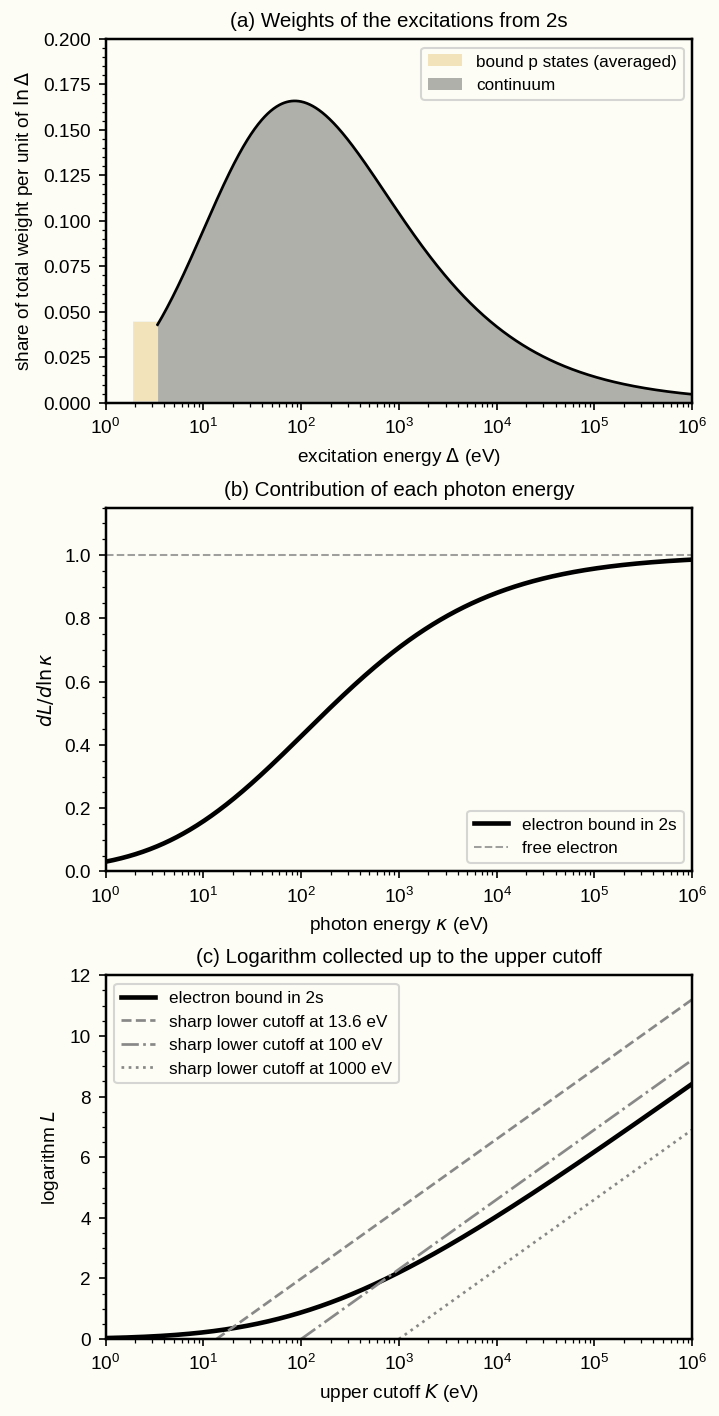

**1. The logarithm $L$ sets the radiative shift of hydrogen's 2s level, here in a nonrelativistic dipole model. Where in (c) does the electron respond almost as if free?**

Towards the right edge, where the solid curve runs nearly parallel to the grey lines. Panel (b) plots its slope, which approaches the free-electron value there.

**2. Which sharp lower cutoff $k_0$ would reproduce that far end?**

Parallel lines differ only in their cutoff. Measure the vertical gap $g$ between the dash-dotted and solid curves at the right edge. Then $k_0\approx100\,e^{g}$ eV, roughly 220 eV.

**3. Why does $k_0$ lie above the peak in (a)?**

$\ln k_0$ is the weighted mean of $\ln\Delta$. The long tail to the right pulls this mean past the most heavily weighted energy, deep in the continuum.

**4. In (b) the slope is still about 0.015 short of 1 at $10^6$ eV. How far does this bias $k_0$?**

At high energy the shortfall falls as $\kappa^{-1/2}$. Its remaining area over $\ln\kappa$ is therefore twice its present value, about 0.03, so the estimate is some 3% low. This far end exceeds the electron's rest energy: it serves to extract the model's $k_0$, not to describe real photons.